# Inverse bremsstrahlung absorption in an exponential corona

## Statement

A plane wave with time factor $e^{-i\omega t}$ and vacuum wavelength $\lambda=2\pi c/\omega$ arrives from $x=+\infty$ at angle $\theta$ to the $x$ axis. It is s-polarised: its electric field $E$ is perpendicular to the plane of incidence. The electron density is $n=n_c e^{-x/L}$ for all $x$, with critical density $n_c=\varepsilon_0m_e\omega^2/e^2$ (SI units).

The ions are at rest. The electron temperature $T$, ion charge $Z$ and Coulomb logarithm $\ln\Lambda$ are uniform, so the electron-ion collision rate is $\nu=\nu_c\,n/n_c$. The response is taken to be linear, with the Drude permittivity

$$\varepsilon=1-\frac{n/n_c}{1+i\nu/\omega}.$$

Write the power reflectance as $e^{-\tau}$ and the absorbed fraction as $A=1-e^{-\tau}$. The optical depth $\tau$ is a function of two numbers,

$$q=\frac{\omega L}{c}\cos\theta,\qquad g=\frac{\nu_c}{\omega}\cos^2\theta .$$

**For $q\gg1$ and $g\ll1$,**

$$A=1-e^{-\tau_0},\qquad \tau_0=\frac83\,qg=\frac83\,\frac{\nu_cL}{c}\cos^3\theta. \tag{1}$$

The limits of the model, with correction terms, are as follows; $\gamma$ is Euler's constant and $\psi$ the digamma function.

| Regime | Conditions | $\tau$ |
|---|---|---|
| I, ray | $q\gg1$, $g\ll1$ | $\frac83qg\left[1+\frac{1}{4q^2}-\frac{8g^2}{35}\right]$ |
| II, wave | $\sqrt g\ll q\ll1$ | $\frac{2g}{3q}\left[1+4q^2-\frac{g^2}{21q^4}\right]$ |
| III, sharp step | $q\ll\sqrt g\ll1$ | $2\sqrt{2g}\left(1+\frac g6\right)-2\pi q$ |
| IV, collisional ray | $1\ll g\ll q$ | $2\pi q\left[1-\frac{1+\ln4g}{\pi g}\right]$ |
| V, weak contrast | $g\gg1$, $g\gg q$ | $2\ln\frac{2g\sinh2\pi q}{\pi q}-2\pi q-\frac{2q}{g}\left[\gamma+\operatorname{Re}\psi(1+2iq)\right]$ |

Equating leading terms puts the crossovers at $q=1/2$ (I to II), $q=\sqrt{g/18}$ (II to III) and $g=3\pi/4$ (I to IV). Regime V begins where $g$ passes the larger of 1 and $q$, in order of magnitude.

The optical depth $\tau$ from the full wave solution, equation (4) below, is plotted against $q$ at $g$ = 0.001, together with the leading terms of regimes I, II and III. As $q$ grows, $\tau$ leaves the sharp-step value $2\sqrt{2g}$, falls as $1/q$ to a minimum at $q=1/2$, and then rises along the ray result (1). Below that minimum, (1) gives far too little absorption.

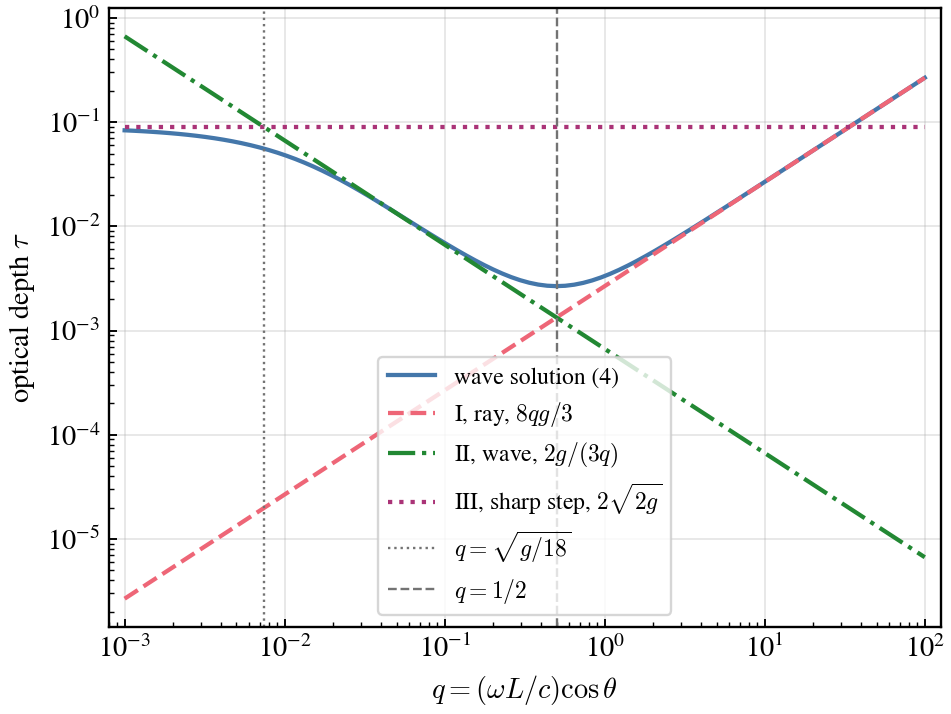

## Proof

### Dimensional analysis

The quantities $\omega$, $c$, $L$ and $\nu_c$ involve two dimensions, so with $\theta$ they form three groups: $\omega L/c$, $\nu_c/\omega$ and $\theta$. Maxwell's equations give $E''+(\omega/c)^2(\varepsilon-\sin^2\theta)E=0$. With $v=n/(n_c\cos^2\theta)$ this becomes

$$\left(v\frac{d}{dv}\right)^2E+q^2\left[1-\frac{v}{1+igv}\right]E=0. \tag{2}$$

The three groups have merged into $q$ and $g$.

### Ray integral

For $q\gg1$ and $g\ll1$ the local wavenumber along $x$ is $\kappa=(q/L)\sqrt{1-v+igv^2}$, and the ray turns at $v=1$. The energy flux decays at the rate $2\operatorname{Im}\kappa=qgv^2/(L\sqrt{1-v})$, to first order in $g$. Since $|dx|=L\,dv/v$, the inward path accumulates

$$\tau_{\rm in}(v)=qg\int_0^v\frac{w\,dw}{\sqrt{1-w}}=\frac43qg\left[1-\left(1+\frac v2\right)\sqrt{1-v}\right]. \tag{3}$$

The outward path adds the same amount, so the total is $2\tau_{\rm in}(1)=\tau_0$, which is (1).

### Wave solution

Define

$$p=q\sqrt{1+i/g}\quad(\operatorname{Im}p>0),\qquad a=-i(p+q),\qquad b=-i(p-q).$$

With $s=igv$, equation (2) reduces to the hypergeometric equation. The solution that decays into the plasma is

$$E=s^{ip}\,{}_2F_1(a,b;1+a+b;-1/s).$$

No power reaches $x=-\infty$, so whatever is not reflected is absorbed. For $s\to0$ the Gauss connection formula gives

$$E\propto\frac{\Gamma(-2iq)}{\Gamma(a)\Gamma(1+a)}\,s^{iq}+\frac{\Gamma(2iq)}{\Gamma(b)\Gamma(1+b)}\,s^{-iq}.$$

The first term is the incident wave and the second the reflected wave. Because $\arg s=\pi/2$, we have $|s^{-2iq}|=e^{\pi q}$, and therefore

$$\tau=-2\pi q-2\operatorname{Re}\left[G(a)-G(b)\right],\qquad G(z)=\ln\left[\Gamma(z)\Gamma(1+z)\right]. \tag{4}$$

### Regimes I and II

For $g\ll1$ and $g\ll q^2$, both $|a|$ and $|b|$ are close to $q/\sqrt g\gg1$, and Stirling's series applies:

$$G(z)=2z\ln z-2z+\ln2\pi+\frac1{6z}-\frac1{180z^3}+\frac1{630z^5}-\dots$$

Expand the first three terms about $z=-ip$, whose argument is $-\pi/4-\frac12\arctan g$. With $\rho=q^2/p^2=g/(g+i)$, they and the term $-2\pi q$ contribute

$$4q\left[\arctan g+\sum_{m=1}^\infty\frac{\operatorname{Im}\rho^m}{m(2m+1)}\right].$$

Through order $g^3$, the imaginary parts of $\rho$, $\rho^2$ and $\rho^3$ are $-g+g^3$, $-2g^3$ and $g^3$, so this contribution is $\frac83qg-\frac{64}{105}qg^3$.

For the inverse powers put $d=1/a-1/b=-2g/q$ and $P=1/(ab)=ig/q^2$. Then $a^{-3}-b^{-3}=d^3+3dP$ and $a^{-5}-b^{-5}=d^5+5d^3P+5dP^2$. Taking real parts and adding gives, at fixed $q$,

$$\tau=\frac83g\left(q+\frac1{4q}\right)-g^3\left(\frac{64q}{105}+\frac4{45q^3}+\frac2{63q^5}\right)+O(g^5). \tag{5}$$

Large $q$ gives row I and confirms (1); small $q$ gives row II.

### Regime III

Here $|a|,|b|\ll1$ and $G(z)=-\ln z-2\gamma z+O(z^2)$. Since $a-b$ is imaginary, (4) becomes $\tau\simeq2\ln|a/b|-2\pi q$. The first term is the Fresnel result for a sharp boundary,

$$2\ln\left|\frac{p+q}{p-q}\right|=4\operatorname{Re}\operatorname{artanh}\sqrt\rho .$$

Inserting $\sqrt\rho\simeq\sqrt g\,e^{-i\pi/4}(1+ig/2)$ and keeping the cubic term of artanh gives row III.

### Regimes IV and V

For $g\gg1$, $b\simeq\beta$ and $a\simeq\beta-2iq$, with $\beta=q/(2g)$. If $\beta\gg1$, Stirling's series gives

$$\tau\simeq-2\pi q-4\operatorname{Re}(a\ln a-b\ln b)\simeq2\pi q-4\beta\left[1+\ln(2q/\beta)\right],$$

which is row IV. If $\beta\ll1$, then $G(b)\simeq-\ln\beta-2\gamma\beta$, and the reflection formula for $\Gamma$ gives

$$\operatorname{Re}G(a)\simeq\ln\frac{\pi}{\sinh2\pi q}+2\beta\operatorname{Re}\psi(1+2iq).$$

Inserting both in (4) gives row V.

## Scaling laws

**Temperature and wavelength.** For Maxwellian electrons, a weak field and $\nu_c\ll\omega$, the Coulomb collision rate is

$$\nu_c=\frac{4\sqrt{2\pi}}{3}\,\frac{Zn_ce^4\ln\Lambda}{(4\pi\varepsilon_0)^2\sqrt{m_e}\,(k_BT)^{3/2}}. \tag{6}$$

Hence $\tau_0\propto ZL\cos^3\theta\,\ln\Lambda/(\lambda^2T^{3/2})$. In regime II the leading term is $2\nu_cc\cos\theta/(3\omega^2L)$, which is independent of $\lambda$ at fixed $\ln\Lambda$.

**Thin and thick coronas.** In regime I, $A\simeq\tau_0(1-\tau_0/2)$ for $\tau_0\ll1$, and saturation sets in at $\tau_0=1$. For $\tau_0>2$ the incoming flux falls to $1/e$ at a point $v_1$ before the turning point. Expanding (3) gives $\tau_{\rm in}\simeq\frac{3}{16}\tau_0v^2(1+v/3)$, so for $\tau_0\gg1$

$$v_1\simeq v_0\left(1-\frac{v_0}{6}\right),\qquad v_0=\frac{4}{\sqrt{3\tau_0}}. \tag{7}$$

At fixed $\theta$ and $\lambda$, raising $\tau_0$ further moves the absorption to lower density.

**Scale length.** For $g\ll1$, the first term of (5) has a minimum $\tau=8g/3$ at $q=1/2$, that is, at $L=\lambda/(4\pi\cos\theta)$.

**Angle.** Near normal incidence $\tau_0$ falls by the factor $1-3\theta^2/2$. The ratio $g/q^2$ is independent of $\theta$, so tilting the beam leads from regime I to regime II. The $\cos^3\theta$ law changes to a $\cos\theta$ law at $\cos\theta=\lambda/(4\pi L)$.

## Numbers for a tin corona

Take an Nd:YAG wavelength of 1.064 µm and a plane model of the corona of a tin droplet. The assumed parameters are $Z$ = 10, $k_BT$ = 40 eV, $\ln\Lambda$ = 2 and $L$ = 10 µm; all results below are the model's.

The critical density is 9.85 × 10²⁰ cm⁻³. Equation (6) gives $\nu_c$ = 2.26 × 10¹⁴ s⁻¹ and $\nu_c/\omega$ = 0.128, so $g$ stays below the crossover $3\pi/4$ at every angle. The table includes two shorter assumed scale lengths.

| $L$ (µm) | $\theta$ (degrees) | $q$ | $\tau_0$ from (1) | $\tau$ from (4) | $A$ from (4) |
|---|---|---|---|---|---|
| 10 | 0 | 59.1 | 20.1 | 20.1 | 1.00 |
| 10 | 60 | 29.5 | 2.52 | 2.52 | 0.919 |
| 10 | 80 | 10.3 | 0.105 | 0.106 | 0.100 |
| 1 | 0 | 5.91 | 2.01 | 2.02 | 0.867 |
| 10 | 89 | 1.03 | 1.07 × 10⁻⁴ | 1.32 × 10⁻⁴ | 1.32 × 10⁻⁴ |
| 0.1 | 0 | 0.591 | 0.201 | 0.343 | 0.291 |

In the first four rows $\tau_0$ and $\tau$ agree within one percent. In the last two, $\tau/\tau_0$ is 1.24 and 1.71, while the factor $1+1/(4q^2)$ gives 1.24 and 1.72.

For the first row, (3) puts the $1/e$ point at $n/n_c$ = 0.467, and (7) gives 0.471. Changing one parameter at a time from that row, the crossovers lie as follows:

- Saturation, $\tau_0=1$: $L$ = 0.497 µm, or $\theta$ = 68.4°, or $k_BT$ = 296 eV at fixed $Z$ and $\ln\Lambda$.
- Ray to wave, $q=1/2$: $L$ = 84.7 nm, or $\theta$ = 89.5°.